\section*{Particle-hole symmetry of the BdG spectrum: one quasiparticle, two peaks}

\subsection*{1. Model and conventions}

Sites $i=1,2$, spins $\uparrow,\downarrow$, energies measured from the chemical potential $\mu$. Singlet pairing on each site, no spin-dependent term. The attraction $-g\,c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}c_{i\downarrow}c_{i\uparrow}$ with $g>0$ is decoupled in the pair channel alone, with $\Delta_i=-g\langle c_{i\downarrow}c_{i\uparrow}\rangle$:
\begin{equation}
H=\sum_{ij\sigma}h_{ij}c^\dagger_{i\sigma}c_{j\sigma}
+\sum_i\left(\Delta_i c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}+\mathrm{h.c.}\right)+\sum_i\frac{|\Delta_i|^2}{g}.
\label{eq:H}
\end{equation}

Two-site case: $h_{11}=h_{22}=-\mu$, $h_{12}=h_{21}=-t$, $\Delta_1=\Delta_2=\Delta$ real. The orbitals $(1,1)/\sqrt2$ and $(1,-1)/\sqrt2$ have
\begin{equation}
\xi_b=-t-\mu,\qquad \xi_a=t-\mu,\qquad E_\nu=\sqrt{\xi_\nu^2+\Delta^2},\quad \nu=a,b.
\label{eq:levels}
\end{equation}

Assumed model parameters: $t=1$ meV, $\mu=0.4$ meV, $\Delta=0.5$ meV. Then $E_a=0.781$ meV and $E_b=1.49$ meV. The temperature is $T=10$ K. In the thermal formulas $\Delta$ is held at its assumed value; the gap equation enters in Section 7 alone, at $T=0$.

Wanted: the entropy $S$ and the ground energy without the pairing constant, $W=E_0-2\Delta^2/g$. Here $E_0$ is the lowest eigenvalue of $H$, with $\mu$ fixed.

\subsection*{2. WRONG attempt}

\textbf{This section contains an error, and its results are wrong.}

With $\Psi=(c_{1\uparrow},c_{2\uparrow},c^\dagger_{1\downarrow},c^\dagger_{2\downarrow})^T$ the Hamiltonian is $\Psi^\dagger\mathcal H\Psi+\mathrm{Tr}\,h+2\Delta^2/g$. The $4\times4$ matrix $\mathcal H$ has eigenvalues $\pm E_a,\pm E_b$. Each eigenvalue is taken as a fermion level with two spin states:
\begin{equation}
\text{(wrong)}\qquad \text{levels: }\{E_a,-E_a,E_b,-E_b\}\times\{\uparrow,\downarrow\}.
\label{eq:wrongcount}
\end{equation}

A fermion level at energy $E$ has occupation $f=1/(e^x+1)$ with $x=E/k_BT$, and entropy $k_B\sigma(x)$,
\begin{equation}
\sigma(x)=-f\ln f-(1-f)\ln(1-f)=\ln\!\left(2\cosh\frac x2\right)-\frac x2\tanh\frac x2 .
\label{eq:sigma}
\end{equation}
Since $\sigma(-x)=\sigma(x)$, the eight levels give
\begin{equation}
\text{(wrong)}\qquad S_w=4k_B\sum_\nu\sigma(E_\nu/k_BT)=4.10\,k_B .
\label{eq:Sw}
\end{equation}
At $T=0$ the four negative levels are filled. With the constant $\mathrm{Tr}\,h=\xi_a+\xi_b$,
\begin{equation}
\text{(wrong)}\qquad W_w=\sum_\nu\xi_\nu-2\sum_\nu E_\nu=-5.34\ \mathrm{meV}.
\label{eq:Ww}
\end{equation}

\subsection*{3. Symptom}

\textbf{Entropy.} Two sites with two spins have four fermion modes, hence $2^4=16$ states. The entropy of 16 states is at most $k_B\ln16=2.77\,k_B$. The value in (\ref{eq:Sw}) exceeds this bound. For $T\to\infty$, $\sigma\to\ln2$ and $S_w\to8k_B\ln2$, which is twice the bound.

\textbf{Energy.} Let $\Delta\to0$ with $|\mu|<t$. Then $\xi_b<0<\xi_a$, and two electrons fill the lower orbital: $W=2\xi_b=-2.80$ meV. Equation (\ref{eq:Ww}) gives instead
\begin{equation}
W_w\to\xi_a+\xi_b-2(\xi_a-\xi_b)=3\xi_b-\xi_a=-4.80\ \mathrm{meV}.
\end{equation}

\textbf{A test that does not catch it.} The eight levels give the internal energy $U_w=\sum\xi_\nu-2\sum E_\nu\tanh(E_\nu/2k_BT)$, without the pairing constant. At fixed $\Delta$ it obeys $dU_w=T\,dS_w$, because the slip doubles both differentials. Thermodynamic consistency therefore does not fix the number of modes; counting states does.

\subsection*{4. Faulty line}

The faulty line is (\ref{eq:wrongcount}). The spinor $\Psi$ already contains both spins: $\uparrow$ as annihilators, $\downarrow$ as creators. Its four components are four fermion modes, and a further spin factor counts each mode twice. The next section shows that the mode at $-E$ is the spin-$\downarrow$ quasiparticle at $+E$, with filled and empty exchanged.

\subsection*{5. Mended derivation}

\textbf{Step 1: symmetry.} For Hermitian $h$ and complex $\Delta_i$ the BdG equations are
\begin{equation}
hu+\Delta v=Eu,\qquad \Delta^*u-h^*v=Ev ,
\label{eq:bdg}
\end{equation}
where $\Delta$ is the diagonal matrix of the $\Delta_i$. The complex conjugate of the second equation is $hv^*-\Delta u^*=-Ev^*$. That of the first is $\Delta^*v^*+h^*u^*=Eu^*=-E(-u^*)$. Together they are (\ref{eq:bdg}) for the vector $(v^*,-u^*)$ with eigenvalue $-E$:
\begin{equation}
(u,v)\ \text{at}\ E\quad\Longrightarrow\quad(v^*,-u^*)\ \text{at}\ -E .
\label{eq:ph}
\end{equation}
Assume no zero eigenvalue; in the two-site case $E_\nu\ge|\Delta|>0$ secures this. Then $M$ sites give $M$ positive eigenvalues $E_n$ and $M$ negative partners.

\textbf{Step 2: operators.} Take normalised vectors, $\sum_i(|u_n(i)|^2+|v_n(i)|^2)=1$. For $E_n>0$ define
\begin{equation}
\gamma_{n\uparrow}=\sum_i\left(u_n^*(i)c_{i\uparrow}+v_n^*(i)c^\dagger_{i\downarrow}\right),\qquad
\gamma_{n\downarrow}=\sum_i\left(u_n^*(i)c_{i\downarrow}-v_n^*(i)c^\dagger_{i\uparrow}\right).
\end{equation}
The same construction with the partner vector $(v_n^*,-u_n^*)$ gives
\begin{equation}
\gamma'_n=\sum_i\left(v_n(i)c_{i\uparrow}-u_n(i)c^\dagger_{i\downarrow}\right)=-\gamma^\dagger_{n\downarrow}.
\label{eq:partner}
\end{equation}
Annihilating the mode at $-E_n$ creates a spin-$\downarrow$ quasiparticle at $+E_n$.

\textbf{Step 3: Hamiltonian.} In the eigenbasis,
\begin{equation}
\Psi^\dagger\mathcal H\Psi=\sum_{E_n>0}E_n\left(\gamma^\dagger_{n\uparrow}\gamma_{n\uparrow}-\gamma'^\dagger_n\gamma'_n\right),\qquad
\gamma'^\dagger_n\gamma'_n=1-\gamma^\dagger_{n\downarrow}\gamma_{n\downarrow}.
\end{equation}
Hence
\begin{equation}
H=\sum_{E_n>0,\,\sigma}E_n\gamma^\dagger_{n\sigma}\gamma_{n\sigma}
+\mathrm{Tr}\,h-\sum_{E_n>0}E_n+\sum_i\frac{|\Delta_i|^2}{g}.
\label{eq:diag}
\end{equation}
The ground state has no quasiparticle, so
\begin{equation}
E_0=\sum_n\xi_n-\sum_{E_n>0}E_n+\sum_i\frac{|\Delta_i|^2}{g},
\label{eq:E0}
\end{equation}
with $\xi_n$ the eigenvalues of $h$. Each $\xi_n$ and each positive $E_n$ enters once per pair of spins.

\textbf{Step 4: entropy.} Equation (\ref{eq:diag}) has two independent fermions per positive $E_n$:
\begin{equation}
S=2k_B\sum_{E_n>0}\sigma(E_n/k_BT).
\label{eq:S}
\end{equation}
Two counts lead here: positive energies with two spins, or both signs of energy with no spin factor. They agree because $\sigma$ is even. The slip combines the two.

\textbf{Step 5: local density of states.} Inverting the transformation,
\begin{equation}
c_{i\uparrow}=\sum_{E_n>0}\left(u_n(i)\gamma_{n\uparrow}-v_n^*(i)\gamma^\dagger_{n\downarrow}\right).
\end{equation}
Define the density of states per spin as
\begin{equation}
N(i,E)=\frac1{2\pi\hbar}\int d\tau\,e^{iE\tau/\hbar}\langle\{c_{i\uparrow}(\tau),c^\dagger_{i\uparrow}(0)\}\rangle .
\end{equation}
With $\gamma_{n\uparrow}(\tau)=\gamma_{n\uparrow}e^{-iE_n\tau/\hbar}$ and $\gamma^\dagger_{n\downarrow}(\tau)=\gamma^\dagger_{n\downarrow}e^{iE_n\tau/\hbar}$,
\begin{equation}
N(i,E)=\sum_{E_n>0}\left[|u_n(i)|^2\delta(E-E_n)+|v_n(i)|^2\delta(E+E_n)\right].
\label{eq:ldos}
\end{equation}
Spin $\downarrow$ gives the same function. The peak positions are symmetric about $E=0$; the weights $|u_n(i)|^2$ and $|v_n(i)|^2$ need not be equal.

\subsection*{6. The two-site model, done correctly}

On either site $|u_\nu(i)|^2=\frac14(1+\xi_\nu/E_\nu)$ and $|v_\nu(i)|^2=\frac14(1-\xi_\nu/E_\nu)$. Weights per site and spin:

\begin{center}
\begin{tabular}{lcc}
Level & weight at $+E_\nu$ & weight at $-E_\nu$\\
\hline
$a$ & 0.442 & 0.0579\\
$b$ & 0.0146 & 0.485
\end{tabular}
\end{center}

The four weights sum to 1. Over two sites and two spins the total is 4, the number of fermion modes. Two peaks at $\pm E_\nu$ thus do not mean two quasiparticle species per spin: they are the $u$ and $v$ parts of the same pair of operators.

At $\mu=0$, $E_a=E_b$ and $\xi_a=-\xi_b$, so the summed weights at $+E$ and $-E$ are equal. At the assumed $\mu$ they differ at each $E_\nu$.

Equations (\ref{eq:S}) and (\ref{eq:E0}) give
\begin{equation}
S=2k_B\sum_\nu\sigma(E_\nu/k_BT)=2.05\,k_B,\qquad
W=\sum_\nu(\xi_\nu-E_\nu)=-3.07\ \mathrm{meV}.
\end{equation}
The entropy lies below $k_B\ln16$. Diagonalising (\ref{eq:H}) without its pairing constant in the full 16-state space gives the same $S$ and $W$. For $\Delta\to0$ and $|\mu|<t$, $W\to\xi_a+\xi_b-(\xi_a-\xi_b)=2\xi_b$, as required.

\subsection*{7. Size of the error}

\begin{center}
\begin{tabular}{lccc}
Quantity & wrong & correct & wrong $-$ correct\\
\hline
$S/k_B$ & 4.10 & 2.05 & 2.05\\
$W$ (meV) & −5.34 & −3.07 & −2.27
\end{tabular}
\end{center}

The entropy is wrong by a factor 2 at every $T>0$. The energy is wrong by $-\sum_\nu E_\nu$. This shift depends on $\Delta$, so it also moves the minimum that fixes the gap.

The wrong entropy crosses the bound $k_B\ln16$ below 10 K, whereas the correct one approaches the bound from below on heating. Both are plotted in units of $k_B$ against temperature, with $t=1$ meV, $\mu=0.4$ meV and $\Delta=0.5$ meV held fixed.

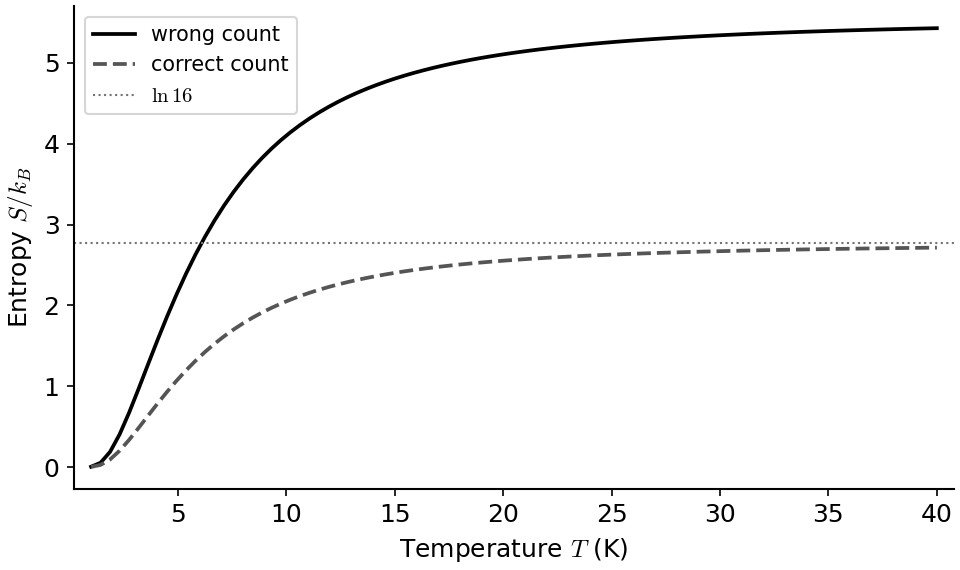

Take $T=0$, fixed $\mu$ and a uniform real $\Delta>0$. From (\ref{eq:E0}),
\begin{equation}
\frac{\partial E_0}{\partial(\Delta^2)}=\frac2g-\frac12\sum_\nu\frac1{E_\nu}=0
\quad\Longrightarrow\quad \frac4g=\sum_\nu\frac1{E_\nu(\Delta)} .
\label{eq:gap}
\end{equation}
The derivative rises with $\Delta^2$, so this stationary point is the minimum. The assumed $\Delta$ requires $g=2.05$ meV.

With the wrong energy and the same $g$ the condition becomes
\begin{equation}
\text{(wrong)}\qquad \frac2g=\sum_\nu\frac1{E_\nu(\Delta_w)} ,
\end{equation}
which is (\ref{eq:gap}) with $g$ replaced by $2g$. The sum falls as the gap grows, so $\Delta_w>\Delta$. Its root is $\Delta_w=1.77$ meV in place of $0.5$ meV, a factor $3.55$. In this model the double count acts on the gap exactly as a doubled attraction.